Dear colleague,

When the barrier is smooth, the densities of states that drive the Julliere model cancel out of the tunnel conductance. The WKB amplitude of each electrode state contains the inverse root of its own density of states, and Bardeen's matrix element inherits both factors. Below I derive this, obtain the conductance per channel, and apply both models to one model junction of the Fe/MgO/Fe kind.

## Premises and conventions

1. Electrons are independent, have a single mass $m$ throughout, and keep their spin. The magnetisations are collinear. For each spin the Hamiltonian is $H=-\frac{\hbar^2}{2m}\nabla^2+V(x)$, with $x$ pointing from the left electrode to the right one.
2. The cross-section has finite area $A$ and periodic boundary conditions. The transverse modes are $\exp(i\mathbf q\cdot\mathbf r_\parallel)/\sqrt A$, and the longitudinal energy is $\varepsilon=E-\hbar^2q^2/2m$.
3. At energy $\varepsilon$ the barrier extends from $a$ to $b$, where $V=\varepsilon$. Outside it the motion is classically allowed up to hard walls at $x_L$ and $x_R$. Define
$$\kappa=\frac{\sqrt{2m(V-\varepsilon)}}{\hbar},\qquad k=\frac{\sqrt{2m(\varepsilon-V)}}{\hbar},\qquad K=\int_a^b\kappa\,dx .$$
4. $V$ is linear near $a$ and $b$ and varies slowly enough for WKB elsewhere. Away from the barrier each electrode has a flat floor, and its length tends to infinity.
5. Tunnelling is weak, $\exp(-2K)\ll1$, and is treated to first order. The temperature is zero and the bias $V_b$ is small. The elementary charge $e$ is positive.

A channel means one transverse mode with one spin. All densities of states $\rho$ below are longitudinal, for one channel.

## The matrix element as a surface integral

Choose planes $s_1<s_2$ inside the barrier. Let $H_L$ have the potential $V$ for $x\le s_2$, and let its potential continue slowly beyond $s_2$, staying above $\varepsilon$. Let $H_R$ have the potential $V$ for $x\ge s_1$, continued in the same manner to the left. Both keep the hard walls. Their normalised eigenstates are $\psi_L$, with energy $E_L$, and $\psi_j$, with energies $E_j$.

Start in $\psi_L$ and write
$$\Psi=\psi_L\,e^{-iE_Lt/\hbar}+\sum_j c_j(t)\,\psi_j\,e^{-iE_jt/\hbar},\qquad c_j(0)=0 .$$
Insert this into $i\hbar\,\partial_t\Psi=H\Psi$, project on $\psi_j$, and drop terms with $c_j$ on the right-hand side, as first order prescribes:
$$i\hbar\,\dot c_j=M_j\,e^{i(E_j-E_L)t/\hbar},\qquad M_j=\int\psi_j^*(H-H_L)\psi_L\,d^3r .$$

Take one final state and call it $\psi_R$, with energy $E_R$. Let $S$ be any periodic surface, meeting opposite side faces at matching points, that spans the cross-section between $s_1$ and $s_2$, and let $\Omega$ be the region to its right. Since $H-H_L$ vanishes for $x\le s_2$, the integral may be restricted to $\Omega$. There $H_L\psi_L=E_L\psi_L$ and $H\psi_R=E_R\psi_R$, so
$$M=\int_\Omega\left[\psi_R^*H\psi_L-\psi_L(H\psi_R)^*\right]d^3r+(E_R-E_L)\int_\Omega\psi_R^*\psi_L\,d^3r .$$

For $E_R=E_L$ the last term vanishes. The potential cancels in the bracket, which leaves $-\frac{\hbar^2}{2m}\nabla\cdot(\psi_R^*\nabla\psi_L-\psi_L\nabla\psi_R^*)$. Apply the divergence theorem. The side faces cancel by periodicity, and both states vanish at the hard wall. On $S$ the outward normal of $\Omega$ points left. With $d\mathbf S$ pointing right,
$$M=\frac{\hbar^2}{2m}\int_S\left(\psi_R^*\nabla\psi_L-\psi_L\nabla\psi_R^*\right)\cdot d\mathbf S .$$
The derivation holds for every such $S$, so $M$ is independent of the surface at equal energies.

Now write each state as $u(x)\exp(i\mathbf q\cdot\mathbf r_\parallel)/\sqrt A$ with real $u$. On a plane, orthogonality of the transverse modes gives zero unless both states have the same $\mathbf q$. For equal $\mathbf q$,
$$M=\frac{\hbar^2}{2m}\left(u_Ru_L'-u_Lu_R'\right).$$

## The WKB states and their normalisation

Inside the barrier the left state decays to the right:
$$u_L=\frac{C_L}{\sqrt\kappa}\exp\left(-\int_a^x\kappa\,dx'\right).$$
Differentiating twice gives
$$u_L''=\left(\kappa^2+\frac{3\kappa'^2}{4\kappa^2}-\frac{\kappa''}{2\kappa}\right)u_L .$$
The WKB premise is that the last two terms are small compared with $\kappa^2$.

The continuation into the electrode follows from the linear potential near $a$. With slope $F=V'(a)>0$ and $z=(2mF/\hbar^2)^{1/3}(x-a)$, the decaying solution is the Airy function $\mathrm{Ai}(z)$. Its asymptotic forms for large positive $z$ are
$$\mathrm{Ai}(z)\to\frac{\exp(-\tfrac23z^{3/2})}{2\sqrt\pi\,z^{1/4}},\qquad \mathrm{Ai}(-z)\to\frac{\cos(\tfrac23z^{3/2}-\tfrac\pi4)}{\sqrt\pi\,z^{1/4}} .$$
In the linear region $\frac23|z|^{3/2}$ is the integral of $\kappa$ or $k$ from the turning point, and $|z|^{1/4}$ is proportional to $\sqrt\kappa$ or $\sqrt k$. Hence, in the electrode,
$$u_L=\frac{2C_L}{\sqrt k}\cos\left(\theta-\frac\pi4\right),\qquad \theta(x)=\int_x^a k\,dx' .$$

**Normalisation.** Since $\cos^2(\theta-\pi/4)=\frac12(1+\sin2\theta)$,
$$\int_{x_L}^a u_L^2\,dx=2C_L^2\int_{x_L}^a\frac{1+\sin2\theta}{k}\,dx .$$
Let $J_L=\int_{x_L}^a dx/k$. It grows in proportion to the electrode length. The sine integral stays bounded over the flat floor, and the barrier tail and the turning region contribute amounts independent of the length. To leading order in the length, therefore,
$$C_L^2=\frac{1}{2J_L}.$$

**Density of states.** The hard wall requires $\cos(\theta(x_L)-\pi/4)=0$, so $\theta(x_L)=(n+\frac34)\pi$ with integer $n$. Differentiate with respect to $\varepsilon$. The moving end point contributes nothing because $k(a)=0$, and $\partial k/\partial\varepsilon=m/(\hbar^2k)$. Thus
$$\rho_L=\frac{dn}{d\varepsilon}=\frac{m}{\pi\hbar^2}J_L,\qquad\text{and so}\qquad C_L^2=\frac{m}{2\pi\hbar^2\rho_L}.$$

The mirror-image argument gives
$$u_R=\frac{C_R}{\sqrt\kappa}\exp\left(-\int_x^b\kappa\,dx'\right),\qquad C_R^2=\frac{m}{2\pi\hbar^2\rho_R}.$$

## The cancellation

The logarithmic derivatives in the barrier are
$$\frac{u_L'}{u_L}=-\kappa-\frac{\kappa'}{2\kappa},\qquad \frac{u_R'}{u_R}=+\kappa-\frac{\kappa'}{2\kappa}.$$
In their difference the terms with $\kappa'$ cancel, so
$$u_Ru_L'-u_Lu_R'=-2\kappa\,u_Lu_R=-2C_LC_R\exp(-K).$$
The two partial integrals of $\kappa$ have added up to $K$, and the dependence on $x$ has gone. Therefore
$$M=-\frac{\hbar^2}{m}C_LC_R\exp(-K).$$
The sign depends on the chosen signs of the two states and drops out of the square. Inserting the normalisation constants,
$$\boxed{|M|^2\rho_L\rho_R=\frac{\exp(-2K)}{4\pi^2}}$$

## From the rate to the conductance

Integrating the equation for $c_j$ with $\delta=E_j-E_L$ gives
$$|c_j|^2=|M_j|^2\,\frac{4\sin^2(\delta t/2\hbar)}{\delta^2}.$$
Choose $t$ so that $\hbar/t$ is large compared with the level spacing $1/\rho_R$ and small compared with the energies over which $M$ and $\rho_R$ vary. Long electrodes make such a choice possible. The sum over final states becomes $\rho_R\int d\delta$. With $\int_{-\infty}^{\infty}\sin^2u\,du/u^2=\pi$, the total probability is $\Gamma t$, where
$$\Gamma=\frac{2\pi}{\hbar}|M|^2\rho_R=\frac{\exp(-2K)}{2\pi\hbar\rho_L}.$$

This rate also identifies the transmission probability. The classical round-trip time in the left electrode is $\tau_L=2\int_{x_L}^a m\,dx/(\hbar k)=2mJ_L/\hbar=2\pi\hbar\rho_L$. The electron meets the barrier once per round trip, so the probability per encounter is
$$\mathcal T=\Gamma\tau_L=\exp(-2K).$$

Let the bias raise the left Fermi energy by $eV_b$. In one channel, $\rho_LeV_b$ occupied left states then face empty right states. At lower energies the right states are filled and Pauli exclusion blocks the transfer. The current, counted along the electron flow, is
$$I=e\,(\rho_LeV_b)\,\frac{2\pi}{\hbar}|M|^2\rho_R .$$
Changes of $M$ and $\rho$ with bias enter at order $V_b^2$. With $h=2\pi\hbar$, the conductance of one channel is
$$\boxed{G=\frac{2\pi e^2}{\hbar}|M|^2\rho_L\rho_R=\frac{e^2}{h}\,\mathcal T}$$
Two degenerate spins together give $(2e^2/h)\mathcal T$ per transverse mode. In a ferromagnet the spins are not degenerate, so I keep $e^2/h$ per spin and add the channels separately.

## Comparison with the Julliere model

Let the two electrodes be identical. An electron of one spin sees a deep floor, type $d$, at energy $U_d$ below the Fermi energy. The other spin sees a shallow floor, type $s$, at $U_s<U_d$. For parallel magnetisations the left–right pairs are $dd$ and $ss$. For antiparallel magnetisations they are $ds$ and $sd$. Define the magnetoresistance ratio by $R=(G_P-G_{AP})/G_{AP}$.

The Julliere model takes one value of $|M|^2$ for all pairs. Then $G_P\propto\rho_d^2+\rho_s^2$ and $G_{AP}\propto2\rho_d\rho_s$, which gives
$$R_J=\frac{(\rho_d-\rho_s)^2}{2\rho_d\rho_s}=\frac{2P^2}{1-P^2},\qquad P=\frac{\rho_d-\rho_s}{\rho_d+\rho_s}.$$

The WKB states instead give $|M|^2=\mathcal T/(4\pi^2\rho_L\rho_R)$, which differs from pair to pair. Suppose that $V$ is the same function for all pairs wherever $V\ge\varepsilon$. Then $K$ is the same for all four pairs, and a transverse mode that propagates on both floors contributes $2(e^2/h)\mathcal T$ to $G_P$ and the same amount to $G_{AP}$. Its own magnetoresistance is zero, whatever the ratio $\rho_d/\rho_s$.

A mode with $U_s<\hbar^2q^2/2m<U_d$ propagates on the deep floor and has no propagating state on the shallow one. It contributes $(e^2/h)\mathcal T_q$ to $G_P$, through the pair $dd$, and nothing to $G_{AP}$. If the premises hold for every contributing mode, the sum over modes is
$$R=\frac{\sum_{q\,\in\,d\text{ only}}\mathcal T_q}{2\sum_{q\,\in\,\text{both}}\mathcal T_q}.$$
With a common barrier, the magnetoresistance thus comes from the set of open modes and their transmissions, with no density-of-states factor.

## Numerical illustration

Consider the mode $\mathbf q=0$ in a model Fe/MgO/Fe junction. The compiled band gap of MgO is 7.83 eV (Miglio 2020). I assume that the Fermi energy $\mu$ lies at mid-gap, so the barrier height is $\Phi=$ 3.915 eV. The other assumed parameters are:

- mass $m=$ 0.4 free-electron masses, in electrodes and barrier alike;
- distance $w=$ 3.0 nm between the turning points;
- floor depths $U_d=$ 20 eV and $U_s=$ 10 eV;
- flat electrodes of length $D=$ 100 nm, treated to leading order in $D$.

The assumed profile between the turning points is spin-independent:
$$V(x)-\mu=\Phi\left(1-\frac{4x^2}{w^2}\right),\qquad |x|\le\frac w2 .$$
Outside, $V$ continues with the edge slope $F=4\Phi/w$ down to each floor. With $\kappa_0=\sqrt{2m\Phi}/\hbar$ the action integral is the area of a half-ellipse,
$$K=\kappa_0\int_{-w/2}^{w/2}\sqrt{1-\frac{4x^2}{w^2}}\,dx=\frac{\pi}{4}\kappa_0w .$$
This gives $K=$ 15.1 and $\mathcal T=$ 7.57 × 10⁻¹⁴. At the barrier centre the WKB correction terms amount to $2/(\kappa_0w)^2=$ 0.00541 of $\kappa^2$.

The connection formula must hold on both floors. In the variable $z$ of the linear edge, floor $\alpha=d,s$ begins at $z=-\zeta_\alpha$, with $\zeta_\alpha=U_\alpha(2m/\hbar^2F^2)^{1/3}$. There $\mathrm{Ai}(z)$ joins a cosine of wave number $\sqrt{\zeta_\alpha}$, whose squared amplitude is $\mathrm{Ai}(-\zeta_\alpha)^2+\mathrm{Ai}'(-\zeta_\alpha)^2/\zeta_\alpha$. Its ratio to the WKB value $1/(\pi\sqrt{\zeta_\alpha})$ is
$$g_\alpha=\pi\left[\sqrt{\zeta_\alpha}\,\mathrm{Ai}(-\zeta_\alpha)^2+\frac{\mathrm{Ai}'(-\zeta_\alpha)^2}{\sqrt{\zeta_\alpha}}\right].$$
With $\zeta_d=$ 14.6 and $\zeta_s=$ 7.28, this gives $g_d=$ 0.9992 and $g_s=$ 0.9932. Both ratios lie within 2 percent of 1.

For a flat floor $J=D/k$, with $k_\alpha=\sqrt{2mU_\alpha}/\hbar$ and $\alpha=d,s$. Hence
$$\rho_\alpha=\frac{mD}{\pi\hbar^2k_\alpha},\qquad |M_{\alpha\beta}|=\frac{\hbar^2\sqrt{k_\alpha k_\beta}}{2mD}\exp(-K).$$
The densities of states are $\rho_d=$ 11.5 per eV and $\rho_s=$ 16.3 per eV. In the last column of the table, the Julliere model uses the $dd$ value of $|M|^2$ for every pair.

| Pair | $\lvert M\rvert$ (meV) | $G$, WKB (S) | $G$, constant $\lvert M\rvert^2$ (S) |
|---|---|---|---|
| $dd$ | 3.80 × 10⁻⁶ | 2.93 × 10⁻¹⁸ | 2.93 × 10⁻¹⁸ |
| $ss$ | 2.69 × 10⁻⁶ | 2.93 × 10⁻¹⁸ | 5.87 × 10⁻¹⁸ |
| $ds$ or $sd$ | 3.19 × 10⁻⁶ | 2.93 × 10⁻¹⁸ | 4.15 × 10⁻¹⁸ |

The constant-$|M|^2$ column gives $R_J=$ 6.07 percent. In the WKB column the matrix elements compensate the densities of states: parallel and antiparallel conductances are both 5.87 × 10⁻¹⁸ S, and $R=0$ for this mode. The two results belong to the model junction with its assumed parameters, and their difference comes entirely from the treatment of $|M|^2$.

With constant $|M|^2$ the ratio $G_P/G_{AP}$ rises above 1 as the shallow floor moves away from the deep one, whereas with the WKB matrix elements it stays at 1. The figure shows both ratios for the mode $\mathbf q=0$ as functions of $U_s$, with $U_d=$ 20 eV, $\Phi=$ 3.915 eV, $w=$ 3.0 nm and the assumed mass and electrode length held fixed.

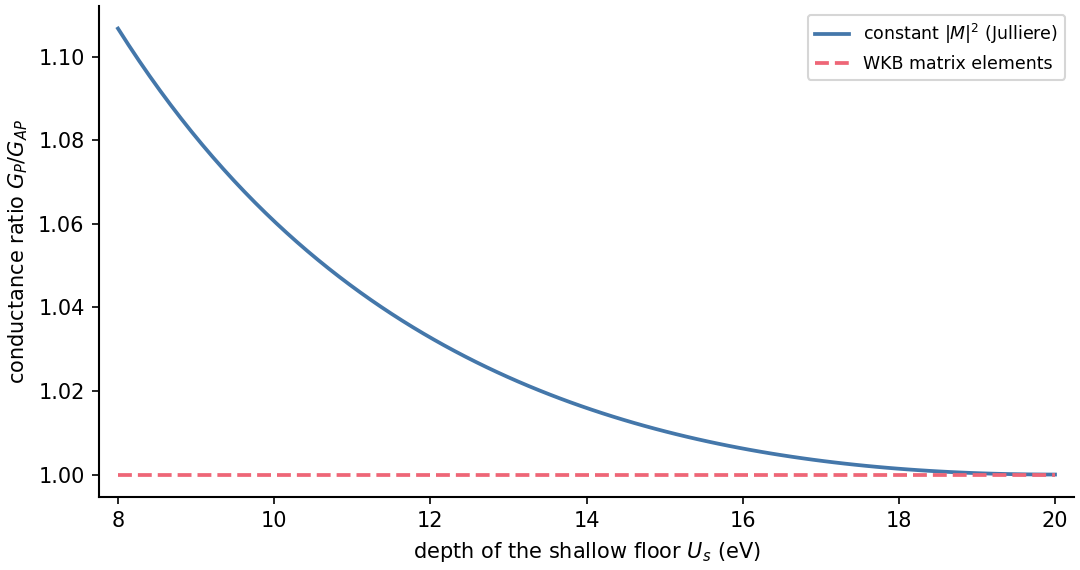

